The Wigner-Araki-Yanase theorem in four states: measuring σx of a ⁴⁰Ca⁺ qubit

1. A qubit, a mode and a conserved number

Model the optical qubit of a ⁴⁰Ca⁺ ion as two levels, a lower level |g⟩ and an upper level |e⟩, and define

σ₋ = |g⟩⟨e|,  σ₊ = |e⟩⟨g|,  σx = σ₊ + σ₋,  σz = |e⟩⟨e| − |g⟩⟨g|.

The observable to be measured is σx. Its eigenvalues are ±1, its eigenvectors are |±⟩ = (|g⟩ ± |e⟩)/√2, and its projectors are P± = (1 ± σx)/2.

The apparatus is one vibrational mode with number states |n⟩. A pointer with two readings needs two orthogonal states, so the smallest apparatus keeps |0⟩ and |1⟩, with lowering operator a = |0⟩⟨1|. Section 9 restores the higher levels. The four joint states are |g,0⟩, |e,0⟩, |g,1⟩ and |e,1⟩. An operator of one part acts as the identity on the other part.

Take the coupling to be the resonant Jaynes-Cummings Hamiltonian in the interaction picture, without damping:

H = iħΩ(a†σ₋ − aσ₊).

The rate Ω is positive, and the factor i fixes the phase convention of the mode states. The excitation numbers of the qubit, the mode and the pair are

L₁ = |e⟩⟨e|,  L₂ = a†a,  L = L₁ + L₂.

Each term of H removes one excitation from one part and adds one to the other, so [H, L] = 0. The observable σx does not commute with the qubit's share of this conserved quantity:

[σx, L₁] = σ₋ − σ₊ ≠ 0.  (1)

Predict: which of the four states can H mix with each other?

Answer. Call the eigenspace of L with eigenvalue m the sector m. Sector 0 contains |g,0⟩ alone, and sector 2 contains |e,1⟩ alone; H gives zero on both. Mixing takes place in sector 1, between |e,0⟩ and |g,1⟩.

After a time t the evolution operator is U = exp(θK), with θ = Ωt and K = a†σ₋ − aσ₊. Since K|e,0⟩ = |g,1⟩ and K|g,1⟩ = −|e,0⟩, the exponential is a rotation in sector 1. With c = cos θ and s = sin θ,

U|g,0⟩ = |g,0⟩,
U|e,0⟩ = c|e,0⟩ + s|g,1⟩,
U|g,1⟩ = c|g,1⟩ − s|e,0⟩,
U|e,1⟩ = |e,1⟩.  (2)

Start the qubit in a normalized state ψ = α|g⟩ + β|e⟩ and the mode in ξ = u|0⟩ + v|1⟩, where u and v are real and non-negative with u² + v² = 1. Linearity gives

U(ψ⊗ξ) = αu|g,0⟩ + (βuc − αvs)|e,0⟩ + (αvc + βus)|g,1⟩ + βv|e,1⟩.  (3)

For the two inputs |±⟩ the final states are

Ψ± = [u|g,0⟩ + (±uc − vs)|e,0⟩ + (vc ± us)|g,1⟩ ± v|e,1⟩]/√2.  (4)

2. What a measurement is asked to do

Let A = Σⱼ λⱼPⱼ be a sharp discrete observable: the λⱼ are distinct real numbers, and the Pⱼ are mutually orthogonal projectors that sum to 1. A measurement scheme consists of a normalized apparatus state ξ, a unitary coupling U and a pointer. The pointer is a set of mutually orthogonal apparatus projectors Zⱼ that sum to 1, one for each outcome.

The Born rule, applied to the pointer after the coupling, gives the probability of reading j:

p(j) = ‖ZⱼU(ψ⊗ξ)‖² = ⟨ψ|Eⱼ|ψ⟩,  with Eⱼ = ⟨ξ|U†ZⱼU|ξ⟩.

The operator Eⱼ acts on the measured system and is called the effect of outcome j. We shall test four conditions.

Conservation: U commutes with L₁ + L₂.

Exactness: Eⱼ = Pⱼ for every j. The pointer then reproduces the Born probabilities of A for every input.

Repeatability: PₖZⱼU(ψ⊗ξ) = 0 for every ψ and all k ≠ j. A projective measurement of A made directly afterwards then agrees with the pointer.

The Yanase condition: every Zⱼ commutes with L₂.

For σx, write p(j|+) and p(j|−) for the probabilities of reading j with the inputs |+⟩ and |−⟩. Define the mean error

ε = [p(−|+) + p(+|−)]/2.

Put Z = Z₊ − Z₋. The product σxZ equals +1 when the pointer and a subsequent σx measurement agree, and −1 when they disagree. Their probability of agreement is therefore

r = (1 + ⟨σxZ⟩)/2,

where the expectation value is averaged over Ψ₊ and Ψ₋. Exactness implies ε = 0, and repeatability implies r = 1.

3. First attempt: read a superposition of the mode

Start the mode in its vacuum, u = 1 and v = 0. Choose the pointer Z = X, where X = a + a†, so that Z± = (1 ± X)/2 project on (|0⟩ ± |1⟩)/√2.

Predict: the coupling conserves L, and σx fails to commute with L₁. Do these two facts prevent an exact measurement?

Answer. They do not. Equation (3) becomes

U(ψ⊗|0⟩) = α|g,0⟩ + βc|e,0⟩ + βs|g,1⟩.

Among these three states X connects |g,0⟩ with |g,1⟩, so ⟨X⟩ = 2s Re(α*β) = s⟨ψ|σx|ψ⟩. This holds for every ψ, and hence

E± = (1 ± sσx)/2,  ε = (1 − s)/2.  (5)

At θ = π/2 the effects equal P±, and the measurement is exact.

Predict: in what state does this exact measurement leave the qubit?

Answer. At θ = π/2 the final state is |g⟩⊗(α|0⟩ + β|1⟩). The amplitudes have moved into the mode, and the qubit is in |g⟩ whatever the reading was. A subsequent σx measurement gives each sign with probability 1/2.

For general θ, the operator σxX connects |e,0⟩ with |g,1⟩, and its expectation value is sc in both Ψ₊ and Ψ₋. Thus

r = (1 + sc)/2 ≤ 3/4.  (6)

This scheme is not repeatable at any θ. It also violates the Yanase condition, because [X, L₂] = a − a† ≠ 0.

4. Second attempt: read the excitation number

Now impose the Yanase condition. Since L₂ has two distinct eigenvalues, the two nonzero pointer projectors must be those of the number states. Take Z₋ = |0⟩⟨0| and Z₊ = |1⟩⟨1|.

Predict: with the mode initially in its vacuum, can this pointer distinguish |+⟩ from |−⟩?

Answer. It cannot. The probability of finding one quantum is |β|²s², which is s²/2 for both inputs. The two inputs differ in the sign of β, so the pointer needs an interference term between α and β. In equation (3), such terms arise when u and v are both nonzero.

The terms of (3) with n = 0 give p(−) = |α|²u² + |βuc − αvs|². Expanding the square identifies the effect:

E₋ = (u² + v²s²)|g⟩⟨g| + u²c²|e⟩⟨e| − uvsc σx,  E₊ = 1 − E₋.  (7)

Let T be the trace of E₋. Then p(−|+) = T/2 − uvsc and p(+|−) = 1 − T/2 − uvsc. The trace cancels in the mean:

ε = 1/2 − uvsc.  (8)

Predict: how small can you make this error by choosing ξ and θ?

Answer. Both uv and sc are at most 1/2, so ε ≥ 1/4. Equality holds for u = v = 1/√2 and θ = π/4. The final states are then

Ψ₊ = (1/2)|g,0⟩ + (1/√2)|g,1⟩ + (1/2)|e,1⟩,
Ψ₋ = (1/2)|g,0⟩ − (1/√2)|e,0⟩ − (1/2)|e,1⟩.

Within sector 1 the interference is complete: the input |+⟩ ends with n = 1, and the input |−⟩ ends with n = 0. The errors come from the other sectors. The component |g,0⟩ of Ψ₊ is read as −, and the component |e,1⟩ of Ψ₋ is read as +, each with probability 1/4.

At this setting equation (7) gives E₊ = 1/2 + (σx + σz)/4. Its eigenvalues are 1/2 ± √2/4, that is 0.854 and 0.146, so it is not a projector.

5. Third attempt: make the result repeatable

Keep the number pointer and u = v = 1/√2. Now Z = |1⟩⟨1| − |0⟩⟨0|, and equation (4) gives

⟨σxZ⟩ = [±(c ± s) − (±c − s)]/2 = s.

The agreement probability and the error are therefore

r = (1 + s)/2,  ε = 1/2 − (sin 2θ)/4.  (9)

Predict: at θ = π/2 the agreement is perfect. Has σx been measured?

Answer. It has not, since ε = 1/2 there. Equation (3) becomes

U(ψ⊗ξ) = α|−⟩⊗|0⟩ + β|+⟩⊗|1⟩.

The qubit is left in the σx eigenstate that the pointer names, so the repeatability condition holds for every ψ. The probabilities of the readings, however, are |α|² and |β|², which are the Born probabilities of σz. The scheme measures σz and then leaves the qubit in an eigenstate of σx.

6. The matrix element behind all three attempts

Consider the matrix element of L between the two inputs |+⟩⊗ξ and |−⟩⊗ξ. The apparatus contributes ⟨+|−⟩⟨ξ|L₂|ξ⟩ = 0, and the qubit contributes ⟨+|L₁|−⟩ = −1/2. Conservation means U†LU = L, so the matrix element has the same value after the coupling:

⟨Ψ₊|L₁|Ψ₋⟩ + ⟨Ψ₊|L₂|Ψ₋⟩ = −1/2.  (10)

Predict: how is the value −1/2 shared between the two terms as θ grows?

Answer. In equation (4), L₁ selects the components |e,0⟩ and |e,1⟩, while L₂ selects |g,1⟩ and |e,1⟩. Using u² + v² = 1,

⟨Ψ₊|L₁|Ψ₋⟩ = (v²s² − u²c² − v²)/2 = −c²/2,
⟨Ψ₊|L₂|Ψ₋⟩ = (v²c² − u²s² − v²)/2 = −s²/2.  (11)

Between θ = 0 and θ = π/2 the coupling transfers the matrix element from the qubit to the mode. The shares do not depend on u and v, and no angle makes both vanish.

Predict: which of the two terms must vanish if the measurement is exact, whatever pointer is used?

Answer. The first. Exactness gives ‖Z₊Ψ₊‖ = 1 and ‖Z₋Ψ₋‖ = 1. A projector that preserves the norm of a vector leaves that vector unchanged, so Z₊Ψ₊ = Ψ₊ and Z₋Ψ₋ = Ψ₋. The operator L₁ acts on the qubit and therefore commutes with the pointer. Hence

⟨Ψ₊|L₁|Ψ₋⟩ = ⟨Ψ₊|Z₊L₁Z₋|Ψ₋⟩ = ⟨Ψ₊|L₁Z₊Z₋|Ψ₋⟩ = 0.

By (11), an exact measurement in this model needs c = 0, and then ⟨Ψ₊|L₂|Ψ₋⟩ = −1/2. Any further condition that forces this second term to vanish is incompatible with exactness. The general proof shows that repeatability and the Yanase condition each do so.

7. The general statement

Theorem (Wigner, Araki and Yanase). Let L₁ and L₂ be bounded self-adjoint operators of a system and an apparatus. Let a scheme with a normalized apparatus state ξ, a unitary coupling U and pointer projectors Zⱼ measure a sharp discrete observable A exactly, and let U commute with L₁ + L₂. If the scheme is repeatable or satisfies the Yanase condition, then L₁ commutes with every spectral projector Pⱼ of A. In this sense [A, L₁] = 0.

Proof. Choose j ≠ k and unit vectors ψⱼ and ψₖ in the ranges of Pⱼ and Pₖ. Put Ψⱼ = U(ψⱼ⊗ξ), and likewise for k. Because L₁ and L₂ are bounded, all the following matrix elements exist. Conservation and ⟨ψⱼ|ψₖ⟩ = 0 give the general form of (10):

⟨ψⱼ|L₁|ψₖ⟩ = ⟨Ψⱼ|L₁|Ψₖ⟩ + ⟨Ψⱼ|L₂|Ψₖ⟩.  (12)

Exactness gives ZⱼΨⱼ = Ψⱼ and ZₖΨₖ = Ψₖ. Since ZⱼL₁Zₖ = L₁ZⱼZₖ = 0, the first term on the right vanishes.

Predict: which projectors would you insert on the two sides of L₂ to remove the second term? There is one answer for each of the two alternative premises.

Answer. Under the Yanase condition, insert the pointer projectors again. They commute with L₂, so ZⱼL₂Zₖ = L₂ZⱼZₖ = 0.

Under repeatability, insert the projectors of A. Repeatability and ZⱼΨⱼ = Ψⱼ imply that every projector of A other than Pⱼ annihilates Ψⱼ. Thus PⱼΨⱼ = Ψⱼ, and likewise PₖΨₖ = Ψₖ. These projectors act on the system and commute with L₂, so PⱼL₂Pₖ = L₂PⱼPₖ = 0.

In either case the right side of (12) is zero. The vectors were arbitrary within their ranges, so PⱼL₁Pₖ = 0 whenever j ≠ k. Summing over one index at a time gives PⱼL₁ = PⱼL₁Pⱼ = L₁Pⱼ, which completes the proof.

Together with (1), the theorem excludes an exact measurement of σx that is repeatable or satisfies the Yanase condition. This conclusion covers every coupling that conserves L₁ + L₂ with bounded L₂, whether or not it has the Jaynes-Cummings form.

8. The model compared with the theorem

Predict: if conservation is dropped, can four states meet the other three conditions together?

Answer. They can. Replace U by the unitary operator V = P₊⊗X + P₋⊗1, start the mode in |0⟩ and use the number pointer. Then V sends |+⟩⊗|0⟩ to |+⟩⊗|1⟩ and leaves |−⟩⊗|0⟩ unchanged. The scheme is exact and repeatable, and it satisfies the Yanase condition. It violates conservation, because

V|g,0⟩ = (|g,0⟩ − |e,0⟩ + |g,1⟩ + |e,1⟩)/2

has components in sectors 1 and 2 although the input lies in sector 0.

The three limiting schemes for σx compare as follows.

Scheme | conserving | exact | repeatable | Yanase
Section 3, θ = π/2 | yes | yes | no | no
Section 5, θ = π/2 | yes | no | yes | yes
Coupling V | no | yes | yes | yes

In every row the observable fails to commute with L₁. Each row gives up one premise of the theorem and keeps the others: first the alternative of repeatability or the Yanase condition, then exactness, then conservation. None of these three premises can therefore be omitted.

The model also contains a case that meets all the premises. At θ = π/2, equation (7) gives E₋ = |g⟩⟨g| and E₊ = |e⟩⟨e|. This is an exact measurement of σz with a conserving coupling and a pointer that satisfies the Yanase condition. As the theorem requires, σz = 2L₁ − 1 commutes with L₁.

9. The full mode, and the model in numbers

Restore the higher levels, with a|n⟩ = √n |n − 1⟩. Sectors 0 and 1 are unchanged. Sector 2 gains the state |g,2⟩, and the last line of (2) becomes

U|e,1⟩ = cos(√2 θ)|e,1⟩ + sin(√2 θ)|g,2⟩.

For both pointers keep Z₋ as before and put Z₊ = 1 − Z₋.

Predict: does the additional state change the errors found above?

Answer. It does not. A vacuum input never reaches sector 2, so (5) and (6) stand. For the number pointer, both |e,1⟩ and |g,2⟩ are read as +. The terms with n = 0 are unchanged, and so are (7) and (8). Our inputs remain within sectors 0, 1 and 2, so the ladder can be cut above n = 2 without changing their evolution, which keeps L₂ bounded.

For numbers, return to the four-state model and take an assumed coupling Ω/2π = 10 kHz; the times t = θ/Ω below are those of this model. The columns marked X use (5) and (6), with a vacuum input. The columns marked n use (9), with u = v = 1/√2.

θ | t in µs | ε (X) | r (X) | ε (n) | r (n)
π/8 | 6.25 | 0.309 | 0.677 | 0.323 | 0.691
π/4 | 12.50 | 0.146 | 0.750 | 0.250 | 0.854
3π/8 | 18.75 | 0.038 | 0.677 | 0.323 | 0.962
π/2 | 25.00 | 0 | 0.500 | 0.500 | 1.000

The number pointer reaches its least error at 12.5 µs, and the X pointer becomes exact at 25 µs. The probabilities depend on Ω and t through θ, so a stronger coupling shortens these times and leaves the least errors unchanged.

Equations (5), (6) and (9) give the error ε and the agreement r of the three attempts, plotted here from θ = 0 to π/2 for the X pointer with a vacuum input and for the number pointer with u = v = 1/√2. The X pointer reaches ε = 0 only where its agreement has fallen back to 1/2. The number pointer, which satisfies the Yanase condition, never has an error below 1/4, and it reaches r = 1 only where its error has returned to 1/2.

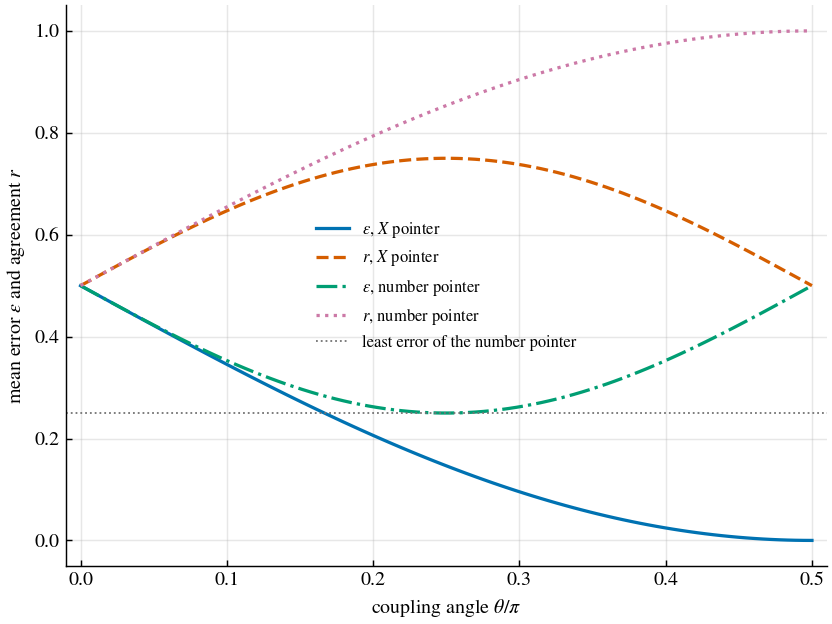

10. How close can a Yanase pointer come?

Predict: could another conserving coupling beat the error 1/4 if the mode starts within the same two levels?

Answer. It could not, as the following bound shows. Let the apparatus have finitely many number states, with L₂ the number operator. Let its initial state have complex amplitudes ξₙ on n = 0, …, d − 1, and set all other amplitudes to zero. Allow any conserving U and any two-outcome pointer that satisfies the Yanase condition.

The projector F = U†Z₊U commutes with L, because both U and Z₊ do. It therefore has no matrix elements between different sectors. The part of the input |±⟩⊗ξ in sector m is

(ξₘ|g,m⟩ ± ξₘ₋₁|e,m − 1⟩)/√2.

In the difference D = p(+|+) − p(+|−) the diagonal elements of F cancel, leaving

D = 2 Re Σₘ ξₘ* ξₘ₋₁ ⟨g,m|F|e,m − 1⟩,

where m runs from 1 to d − 1. The operator 2F − 1 is unitary, so an element of F between orthogonal unit vectors has modulus at most 1/2. Hence

D ≤ Σₘ |ξₘ| |ξₘ₋₁|.

The right side is the quadratic form of the d × d matrix with entries 1/2 next to the diagonal and zero elsewhere. Substitution shows that its eigenvectors have components sin[kπ(n + 1)/(d + 1)] and eigenvalues cos[kπ/(d + 1)], for k = 1, …, d. For a normalized ξ the form cannot exceed the largest eigenvalue, which has k = 1. Since ε = (1 − D)/2,

ε ≥ sin²[π/(2(d + 1))].  (13)

The bound can be reached. Take ξ to be the normalized eigenvector with k = 1, and let Z₊ project on odd n. In each two-state sector, let U send (|g,m⟩ + |e,m − 1⟩)/√2 to the basis state with odd n, and the orthogonal combination to the other basis state. Every element of F in the sum then equals 1/2.

For d = 1 the bound is 1/2, the value found with the vacuum and the number pointer. For d = 2 it is 1/4, so the Jaynes-Cummings coupling of Section 4 is optimal for two initial levels. For d = 3, 5 and 10 the least errors are 0.146, 0.0670 and 0.0203.

Predict: how many initial levels are needed for a mean error of at most ε₀ = 0.01, and does any finite number give zero?

Answer. Solving (13) for d gives d ≥ π/(2 arcsin √ε₀) − 1 = 14.7, so 15 levels are needed. As d grows, (d + 1)² times the least error tends to π²/4. The error can thus be made as small as desired by spreading the apparatus state over more excitation numbers, and it is positive for every finite d, in agreement with the theorem.